Reading a Wannier diagram with the filling–Hall constraint

Conventions and premises

Electrons of charge −e move in a periodic potential of cell area A, in a field B along +z. There are ρ electrons per cell, and the flux per cell is φ = 2πf, with f = eBA/h. The Hall conductance is defined by j_y = σ_H E_x and written σ_H = Ce²/h. We use three premises.

1. The Hamiltonian, interactions included, conserves the electron number (U(1) symmetry) and is invariant under the magnetic translations of the lattice. Both f and ρ are rational.
2. On a torus of L_x × L_y cells, with L_y a multiple of the denominators of f and ρ, the ground state is unique and gapped at every boundary twist. This holds for two consecutive values of L_x.
3. The tori are large, and the Hall response is taken to be the same at all twists and on both tori. By the Niu–Thouless–Wu theorem, C is then an integer.

The constraint

Measure x and y in cells along a right-handed pair of primitive vectors. With twists θ_x and θ_y, the kinetic momenta in units of ħ are

Π_x = −i∂_x − 2πfy + θ_x/L_x,  Π_y = −i∂_y + θ_y/L_y.

Raising θ_y by 2π is the gauge transformation U = exp(−2πi Σ_j y_j/L_y), where j runs over the N = ρL_xL_y electrons. Choose the phase of the ground state so that Ψ(θ_y = 2π) = UΨ(θ_y = 0), and define

γ = i ∫ ⟨Ψ|∂Ψ/∂θ_y⟩ dθ_y, from 0 to 2π.

By the Berry-phase theory of polarization, an adiabatic change of γ/2π counts the electrons carried along y across a line of constant y.

Let T move every electron by one cell along +y. Replacing y by y − 1 in Π_x shows that T turns the ground state at θ_x into the ground state at θ_x + Δθ, with Δθ = 2πfL_x. We find the accompanying change of γ in two ways.

First, TU = exp(2πiN/L_y) UT. The translated state therefore needs a factor exp(−iθ_y N/L_y) to satisfy the phase choice, and this factor adds 2πN/L_y = 2πρL_x to γ, modulo 2π.

Second, raise θ_x slowly by Δθ. By Faraday's law the electromotive force along x has the time integral −ħΔθ/e. The Hall current carries the charge −eCΔθ/2π along y, so γ grows by CΔθ = 2πCfL_x.

The two results agree modulo 2π, so L_x(ρ − Cf) is an integer. Subtracting this statement for two consecutive L_x gives

ρ = Cf + s with integer s, that is, Cφ/2π = ρ mod 1.  (1)

For f = p/q in lowest terms, (1) is the Diophantine equation qρ = pC + qs, obtained here with interactions. It fixes C modulo q, and it forbids C = 0 when ρ is not an integer.

Model and data

We model graphene on hBN as a sheet with a triangular moiré lattice of period λ, so that A = (√3/2)λ². The neutral sheet is assumed to hold an integer number of electrons per cell, which we absorb in s by counting ρ from neutrality. The density is assumed to follow the gate voltage as ρ/A = κ(V − V₀). A gap that keeps its labels (C, s) then traces a straight line in the Wannier diagram of density against field:

V = V₀ + kCB + us,  k = e/(hκ),  u = 1/(κA).  (2)

One flux quantum threads a cell at B₀ = h/(eA) = u/k.

The following readings are made for the exercise. They are the gate voltages V₁ and V₂ of four gaps at B₁ = 20.0 T and B₂ = 24.0 T.

Gap a:  V₁ = 15.22 V,  V₂ = 18.21 V
Gap b:  V₁ = −14.55 V,  V₂ = −17.50 V
Gap c:  V₁ = −22.07 V,  V₂ = −19.11 V
Gap d:  V₁ = −11.74 V,  V₂ = −13.25 V

The zero-field neutrality point is read at V_N = 0.36 V. Every voltage has an independent standard error δV = 0.02 V, and the field scale has a common relative error ε = 0.2 %. The Hall conductance in gap a is (2.01 ± 0.02) e²/h, and an image of the lattice gives a rough period of 14.0 ± 0.3 nm. These last two readings are needed because the lines (2) determine the products kC and us, leaving the scales of C and s open.

Taking gaps a, b and c to obey (1), we want their labels, the parameters κ, V₀ and λ, and a test of whether gap d can obey (1) too. Errors are propagated to first order: independent errors, each multiplied by its partial derivative, add in quadrature.

Step 1: slopes give C

The Hall reading fixes C_a = 2. With ΔB = B₂ − B₁, each slope m = (V₂ − V₁)/ΔB has the error δm = √2 δV/ΔB = 0.0071 V/T. For the other gaps,

C = C_a m/m_a,  δC = (δm/m_a) √(4 + C²).

With m_a = 0.748 V/T, this gives -1.97 ± 0.03 for b, 1.98 ± 0.03 for c and -1.01 ± 0.02 for d. Each lies within two standard errors of an integer, and we set C_b = −2, C_c = 2 and, on trial, C_d = −1.

Step 2: intercepts give s

Extrapolating a line to zero field and subtracting V_N estimates us:

W = (B₂V₁ − B₁V₂)/ΔB − V_N,
δW = δV √(1 + (B₁² + B₂²)/ΔB²) = 0.16 V.

The imaged period gives a rough area A′ and hence a rough step u′ = m_a h/(2eA′) = 9.1 V. The values W_a = -0.09 V and W_b = -0.16 V lie within 2δW of zero, so s_a = s_b = 0.

For gap c, W_c/u′ = -4.09 ± 0.18, where the relative errors of W_c, of m_a (voltages and field scale) and of A′ are added in quadrature. The relative error of A′ is twice that of the imaged period. The one integer within three standard errors is s_c = −4.

Step 3: mean voltages give the parameters

With the integers fixed, we use the means M = (V₁ + V₂)/2, which belong to the field B_m = (B₁ + B₂)/2 and have the error δM = δV/√2. Equation (2) reads

M_a = V₀ + 2kB_m,  M_b = V₀ − 2kB_m,  M_c = V₀ + 2kB_m − 4u.

With D = M_a − M_b, the solution is

V₀ = (M_a + M_b)/2,  k = D/(4B_m),  u = (M_a − M_c)/4,
B₀ = rB_m,  r = (M_a − M_c)/D.

It follows that δV₀ = δV/2 and δκ/κ = δV/D. The derivatives of r with respect to M_a, M_b and M_c are (1 − r)/D, r/D and −1/D, so

δB₀ = (B_m δM/D) √((1 − r)² + r² + 1),
δA/A = δB₀/B₀ = 2δλ/λ.

The model's parameters, with the errors due to the voltages, are

V₀ = 0.345 ± 0.010 V
κ = 6.499 × 10¹⁰ cm⁻² V⁻¹, with a relative error of 0.061 %
B₀ = 25.068 ± 0.014 T
A = 164.98 ± 0.10 nm²
λ = 13.802 ± 0.004 nm

As a check, the slopes kC computed from these means differ from all four measured slopes by less than 2δm.

Multiplying both fields by 1 + ε multiplies B₀ and κ by that factor and divides A by it. The field scale thus contributes ελ/2 = 0.014 nm to the error of λ, more than the voltages do, and the combined error is 0.014 nm. The field scale cancels from the slope ratios, from V₀ and from u.

Step 4: testing gap d

If gap d obeys (1) with fixed labels, Step 1 requires C_d = −1. Equation (2) then gives

s_d = (M_d − V₀ + kB_m)/u = (4M_d − M_a − 3M_b)/(M_a − M_c).

The derivatives with respect to M_a, M_b, M_c and M_d are −(1 + s_d), −3, s_d and 4, each divided by 4u. Hence

δs_d = (δM/4u) √((1 + s_d)² + 3² + s_d² + 4²),

and s_d = -0.499 ± 0.002, independent of the field scale. This is more than a hundred standard errors from the nearest integer. Gap d therefore cannot be a line of unique gapped ground states satisfying the premises with the cell A.

Doubling the cell doubles ρ, f and s, and the doubled value of s_d, -0.998 ± 0.004 , agrees with −1. A state with C = −1 that spontaneously doubles the cell is thus compatible with the data; since (1) is a necessary condition, this agreement does not establish such a state. A potential whose own cell had twice the area A would require s_c = −8, which Step 2 excludes.

The two readings of gap d fall midway between the neighboring lines s = 0 and s = −1 that (1) allows for the cell A, and they follow the line s = −1/2, which a doubled cell would allow. All three lines are Eq. (2) with C = −1 and the values V₀ = 0.345 V, k = 0.372 V/T and u = 9.33 V fixed by gaps a, b and c. The distance to either line of integer s, about 4.7 V, far exceeds the reading error of 0.02 V.

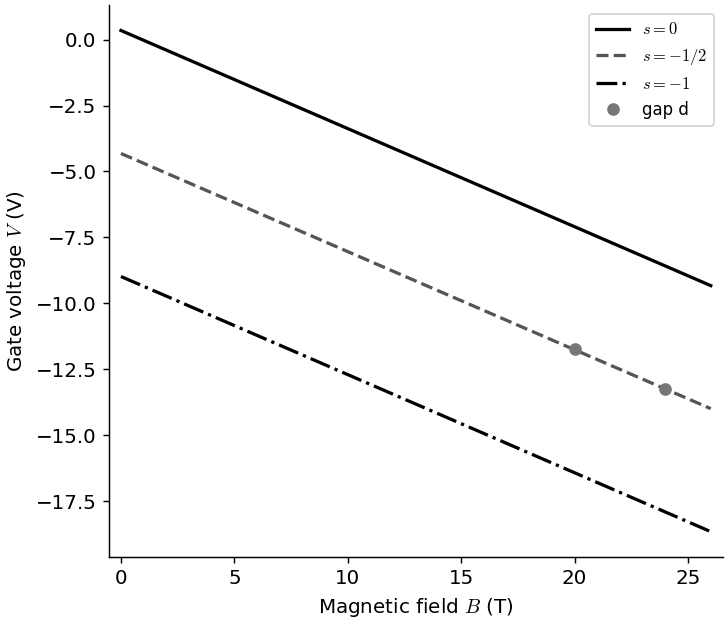

A point where the filling enforces a Hall conductance

Gap c passes through f = 5/6 and ρ = −7/3 at B = 20.89 T and V = -21.42 V, between the two measured fields. There (1) becomes (5/6)C + s = −7/3, whose solutions have C = C_c mod 6. Any state that satisfies the premises at this flux and filling has |σ_H| ≥ 2e²/h, whatever the interaction.